Dear colleague,

When copper--zinc is pulse plated with copper at its diffusion limit, the composition depends on what copper does while the current is off. If it keeps depositing at its limit by displacing zinc, the mean composition equals that of direct current at the mean current density. If it stands still in the off-time and the pulses are slow, the copper fraction is smaller by a factor equal to the duty cycle. I derive both results below, together with the pulse length that the second one needs.

\section*{Conventions and premises}

The current density is $i_p$ for a time $t_{\rm on}$ and zero for a time $t_{\rm off}$. The period and the duty cycle are
\begin{equation}
T=t_{\rm on}+t_{\rm off},\qquad g=\frac{t_{\rm on}}{T},\qquad 0<g<1,
\end{equation}
so the mean current density is $g\,i_p$. Cathodic currents count as positive. The partial current densities are $j_N(t)$ for copper, the noble metal, and $j_M(t)$ for zinc. The copper fraction $x$ is an atom fraction, averaged over the deposit of one full cycle. The premises are these.

\begin{enumerate}
\item Both metals are present as divalent complexes, so each atom takes $n=2$ electrons. No other reaction and no double-layer charging draws current, so $j_N+j_M$ equals the applied current density at each moment.
\item One complex carries all the copper. Its concentration $c(y,t)$ obeys the diffusion equation with constant $D$ in a layer $0<y<\delta$, where $y$ is the distance from the cathode. At $y=\delta$ the concentration is the bulk value $c_b$. Migration is absent, and growth of the deposit leaves $\delta$ unchanged.
\item In the on-time copper has first claim on the current. While its surface concentration is positive, copper takes all of $i_p$. Once that concentration has reached zero it stays there until the current is switched off, and zinc carries the remainder. The bath can supply this zinc.
\item For the off-time there are two limiting cases. In case A, complete displacement, zinc in the deposit reduces each copper ion as it arrives, so the surface concentration of copper is zero. In case B, no displacement, both partial currents vanish.
\item The pulse train starts in a bath of uniform concentration and has run until each cycle repeats the one before.
\item The mean current density exceeds the limiting current density of copper, $i_N<g\,i_p$. Since $g<1$, it follows that $i_N<i_p$.
\end{enumerate}

The limiting current density belongs to the stationary profile with zero concentration at the surface, $c=c_b\,y/\delta$. Faraday's law gives
\begin{equation}
i_N=\frac{nFDc_b}{\delta}.
\label{lim}
\end{equation}

\section*{The mean copper current}

Let $u=1-c/c_b$ be the relative depletion and $u_s(t)$ its value at the surface. Then $u=0$ at $y=\delta$, and $u_s=1$ means that the surface concentration is zero. Copper is supplied by diffusion, so $j_N=nFD\,\partial c/\partial y$ at $y=0$. Division by (\ref{lim}) gives
\begin{equation}
\frac{j_N}{i_N}=-\delta\left.\frac{\partial u}{\partial y}\right|_{y=0}.
\label{flux}
\end{equation}
Now define the weighted depletion
\begin{equation}
W(t)=\int_0^\delta(\delta-y)\,u(y,t)\,dy .
\end{equation}
I differentiate it, insert $\partial u/\partial t=D\,\partial^2u/\partial y^2$ and integrate by parts:
\begin{align}
\frac{dW}{dt}
&=D\left[(\delta-y)\frac{\partial u}{\partial y}\right]_0^\delta
+D\int_0^\delta\frac{\partial u}{\partial y}\,dy\nonumber\\
&=-D\delta\left.\frac{\partial u}{\partial y}\right|_{y=0}-D\,u_s .
\end{align}
The second line uses $u(\delta,t)=0$. With (\ref{flux}) this becomes
\begin{equation}
\frac{dW}{dt}=D\left(\frac{j_N}{i_N}-u_s\right).
\label{moment}
\end{equation}
Over one cycle of the repeating state $W$ returns to its starting value, so the integral of the left side is zero. Writing $\bar u_s$ for the time average of $u_s$ over a cycle, we have
\begin{equation}
\frac1T\int_0^T j_N\,dt=i_N\,\bar u_s .
\label{mean}
\end{equation}
The mean copper current is thus fixed by the mean surface depletion, and the period does not enter separately.

\section*{From charge to composition}

In one cycle the copper charge per area is $Q_N=i_N\bar u_sT$. The net charge of both metals is $Q_N+Q_M=i_pt_{\rm on}=g\,i_pT$, since the off-time contributes no net charge. Zinc that dissolves enters $Q_M$ with a negative sign, so $Q_M$ counts the zinc that remains. Each atom of either metal stands for the same charge $ne$, where $e$ is the elementary charge, and the atom fraction is therefore the charge fraction:
\begin{equation}
x=\frac{Q_N}{Q_N+Q_M}=\frac{i_N}{g\,i_p}\,\bar u_s .
\label{master}
\end{equation}
The two cases now differ through $\bar u_s$ alone.

\section*{Case A: complete displacement}

Here the surface concentration of copper is zero in both parts of the cycle, so $u_s=1$ throughout. The stationary profile $u=1-y/\delta$ satisfies this condition. Any deviation from it vanishes at both ends of the layer and is a sum of terms $\sin(k\pi y/\delta)\exp(-k^2\pi^2Dt/\delta^2)$ with $k=1,2,\dots$, each of which decays. The repeating state is therefore the stationary profile, and $j_N=i_N$ at every moment. The zinc current follows from the current balance:
\begin{equation}
j_M=\begin{cases} i_p-i_N & \text{in the on-time},\\ -i_N & \text{in the off-time}.\end{cases}
\label{zinc}
\end{equation}
The negative sign is displacement: copper is reduced at the rate $i_N$ and zinc is oxidised at the same rate. The zinc charge left after one cycle is
\begin{equation}
Q_M=(i_p-i_N)t_{\rm on}-i_Nt_{\rm off}=(g\,i_p-i_N)T ,
\end{equation}
which is positive by premise 6. Each on-time thus deposits more zinc than the following off-time removes. With $\bar u_s=1$, equation (\ref{master}) gives
\begin{equation}
x_A=\frac{i_N}{g\,i_p}.
\label{A}
\end{equation}

For comparison, take direct current of density $i_m=g\,i_p$ in the same bath with the same $\delta$. Premise 6 puts $i_m$ above $i_N$, so copper runs at its limit and zinc carries $i_m-i_N$. The copper fraction is
\begin{equation}
x_{\rm dc}=\frac{i_N}{i_m}=\frac{i_N}{g\,i_p}=x_A .
\end{equation}
This is the erasure of the pulse effect. The pulse raises the zinc share while the current flows, and displacement then exchanges zinc for copper until the cycle mean is back at the direct-current value. The derivation of (\ref{A}) puts no condition on the length of the period.

\section*{Case B: no displacement}

In the off-time the copper current is now zero, and the depleted layer refills. We need bounds on $u_s$ while it does so.

Two bounds on the profile come first. The layer starts with $u=0$. Copper leaves the solution and does not return to it, so the maximum principle for the diffusion equation keeps $u\ge0$. The surface concentration cannot be negative, so $u_s\le1$, and comparison with the stationary solution $1-y/\delta$ gives
\begin{equation}
0\le u(y,t)\le 1-\frac y\delta .
\label{bounds}
\end{equation}
It follows that
\begin{equation}
0\le W\le\int_0^\delta\frac{(\delta-y)^2}{\delta}\,dy=\frac{\delta^2}{3}.
\label{W}
\end{equation}
Let $\tau=\delta^2/D$ be the diffusion time of the layer.

\emph{Off-time.} With $j_N=0$, equation (\ref{moment}) reads $dW/dt=-D\,u_s$. Integrated over the off-time and combined with (\ref{W}), it gives
\begin{equation}
0\le\int_{\rm off}u_s\,dt\le\frac{\tau}{3}.
\label{off}
\end{equation}
However long the off-time lasts, its contribution to the integral of $u_s$ stays below this bound.

\emph{On-time.} Let $t_1$ be the initial part of the on-time in which the surface concentration is still positive. Copper then takes all of $i_p$, and (\ref{moment}) with $u_s\le1$ gives
\begin{equation}
\frac{dW}{dt}\ge D\left(\frac{i_p}{i_N}-1\right).
\end{equation}
Since $W$ can rise by no more than $\delta^2/3$,
\begin{equation}
t_1\le\frac{\tau}{3}\,\frac{i_N}{i_p-i_N}.
\label{t1}
\end{equation}
For the rest of the on-time $u_s=1$, so the integral of $u_s$ over the on-time lies between $t_{\rm on}-t_1$ and $t_{\rm on}$.

I add the two parts, divide by $T$ to obtain $\bar u_s$, and insert the result in (\ref{master}) with $gT=t_{\rm on}$:
\begin{equation}
\frac{i_N}{i_p}\left(1-\frac{\tau}{3t_{\rm on}}\frac{i_N}{i_p-i_N}\right)
\le x_B\le
\frac{i_N}{i_p}\left(1+\frac{\tau}{3t_{\rm on}}\right).
\label{B}
\end{equation}
Both bounds tend to the same value when the on-time becomes long compared with the diffusion time:
\begin{equation}
x_B\to\frac{i_N}{i_p}=g\,x_A\qquad(t_{\rm on}/\tau\to\infty).
\label{Bslow}
\end{equation}
This is the full pulse effect: the deposit has the composition of direct current at the peak density $i_p$, not at the mean density.

\section*{Fast pulses without displacement}

Short periods need a separate look, because they imitate displacement. Stay with case B and let $T/\tau$ become small at fixed $g$ and $i_p$.

First, the surface concentration reaches zero at some moment of each cycle. If it did not, copper would take all of $i_p$ in the on-time, and its mean current would be $g\,i_p>i_N$. Equation (\ref{mean}) with $\bar u_s\le1$ forbids that.

Second, the concentration gradient is bounded. The quantity $q=-\delta\,\partial u/\partial y$ also obeys the diffusion equation and starts at zero. At $y=\delta$ its slope vanishes, because $u$ is constant in time there. At the surface $q$ equals $i_p/i_N$ or zero, or its slope vanishes because $u_s$ stays at 1. The maximum principle then gives $0\le q\le i_p/i_N$.

Now count the time $s$ from a moment when the surface concentration is zero. At $s=0$ the bound on $q$ gives $c/c_b\le ay$ with $a=i_p/(i_N\delta)$. Compare $c/c_b$ with the solution $v$ in a half-space that starts as $ay$ and has no flux through $y=0$. This $v$ is the Gaussian average of $a|y|$, which is convex, so $v\ge ay$. At $y=\delta$ this gives $v\ge i_p/i_N>1$, which is above the true value there. At the surface the true solution loses copper or is sealed, while $v$ is sealed. Hence $c/c_b\le v$, and at the surface
\begin{equation}
1-u_s\le v(0,s)=\int_0^\infty\frac{2ay\,e^{-y^2/4Ds}}{\sqrt{4\pi Ds}}\,dy
=\frac{2i_p}{i_N}\sqrt{\frac{s}{\pi\tau}} .
\end{equation}
Taking $s$ up to one period covers the whole cycle, so
\begin{equation}
1-\frac{2i_p}{i_N}\sqrt{\frac{T}{\pi\tau}}\le\bar u_s\le1 .
\end{equation}
As $T/\tau\to0$, $\bar u_s\to1$ and $x_B\to i_N/(g\,i_p)$. The surface has no time to refill, and copper stored near the electrode in the off-time is collected in the next on-time. A composition that does not depend on $g$ at fixed mean current is therefore no proof of displacement when the pulses are fast. In the limit of on-times long compared with $\tau$, the copper fractions of the two cases differ by the factor $g$, by (\ref{Bslow}).

\section*{Partial displacement with slow pulses}

Suppose that the copper charge deposited in the off-time is $f\,i_Nt_{\rm off}$ with $0\le f\le1$. The bounds (\ref{bounds}), (\ref{W}) and (\ref{t1}) still hold, since copper still does not return to the solution. Equation (\ref{moment}), integrated over the on-time, gives
\begin{equation}
\int_{\rm on}\frac{j_N}{i_N}\,dt=\int_{\rm on}u_s\,dt+\frac{\Delta W}{D},
\qquad \left|\frac{\Delta W}{D}\right|\le\frac\tau3 ,
\end{equation}
where $\Delta W$ is the change of $W$ in the on-time. Divided by $t_{\rm on}$, the right side tends to 1 for slow pulses. The copper charge per cycle is then $i_Nt_{\rm on}+f\,i_Nt_{\rm off}$ in this limit, and division by $i_pt_{\rm on}$ gives
\begin{equation}
x=\frac{i_N}{i_p}\left[1+f\,\frac{1-g}{g}\right],\qquad
f=\frac{g}{1-g}\left(\frac{x\,i_p}{i_N}-1\right).
\label{f}
\end{equation}
Setting $f=0$ returns (\ref{Bslow}), and $f=1$ returns (\ref{A}). The second form turns a measured composition into a degree of displacement.

\section*{Unequal valences}

The equality with direct current survives if copper takes $z_N$ electrons and zinc $z_M$, with $i_N$ computed from $z_N$. In case A the charges per cycle are still $i_NT$ and $(g\,i_p-i_N)T$, because zero net current balances charge, not atoms. Direct current at $g\,i_p$ passes the same two charges in the time $T$. Both deposits therefore have
\begin{equation}
x=\frac{i_N/z_N}{i_N/z_N+(g\,i_p-i_N)/z_M}
=\frac{z_M\,i_N}{z_M\,i_N+z_N(g\,i_p-i_N)},
\end{equation}
which reduces to (\ref{A}) for $z_N=z_M$.

\section*{Numerical illustration: a model copper--zinc bath}

Take a model bath in which both metals are held as divalent complexes. The assumed parameters are a copper complex concentration of 10 mol/m$^3$, a diffusion coefficient of 500 $\mu$m$^2$/s and a diffusion layer of 20 $\mu$m. The pulse has $i_p=$ 50 mA/cm$^2$, $t_{\rm on}=$ 10 s and $t_{\rm off}=$ 40 s.

Equation (\ref{lim}) gives $i_N=$ 4.82 mA/cm$^2$. The duty cycle is $g=$ 0.200 and the mean current density is 10 mA/cm$^2$, which exceeds $i_N$ as premise 6 requires. The diffusion time is $\tau=$ 0.800 s.

With complete displacement, (\ref{zinc}) leads to these charges per area in one cycle, in C/cm$^2$:

\begin{center}
\begin{tabular}{lcc}
\hline
 & copper & zinc\\
\hline
on-time & 0.0482 & 0.452\\
off-time & 0.193 & $-$0.193\\
full cycle & 0.241 & 0.259\\
\hline
\end{tabular}
\end{center}

The copper fraction is $x_A=$ 0.482, and direct current at the mean density gives the same value. Without displacement the slow-pulse limit is $x_B=i_N/i_p=$ 0.0965, and for the stated on-time (\ref{B}) confines $x_B$ to the interval from 0.0962 to 0.0991. Suppose that your analysis of a deposit from this model bath returned a copper fraction of 0.25. The slow-pulse formula (\ref{f}) would then give $f=$ 0.398: in the off-time copper would have been deposited by displacement at that fraction of its limiting rate.

The plot below shows the tightest of the derived bounds on $x_B$, with zero as the floor, against $t_{\rm on}/\tau$ for this bath at fixed $g=$ 0.200 and $i_p=$ 50 mA/cm$^2$. For very short pulses both bounds approach $x_A$, so the composition cannot reveal whether displacement occurs; for long pulses they close on $g\,x_A$. In between they lie far apart and leave $x_B$ largely undetermined.

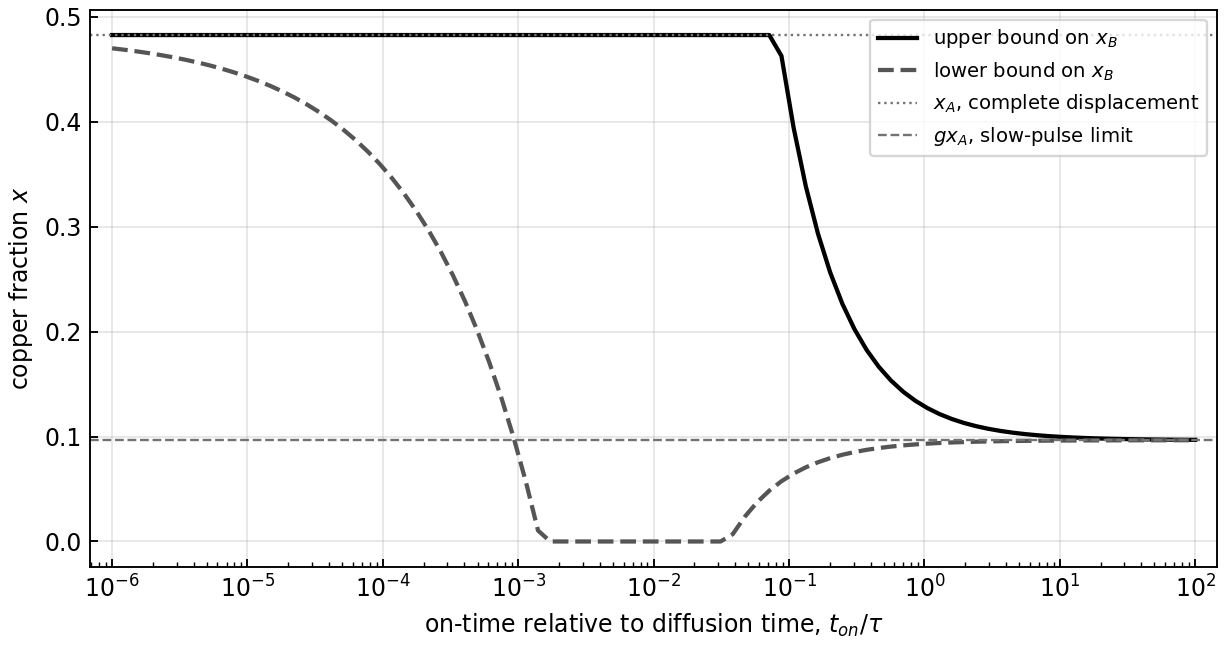

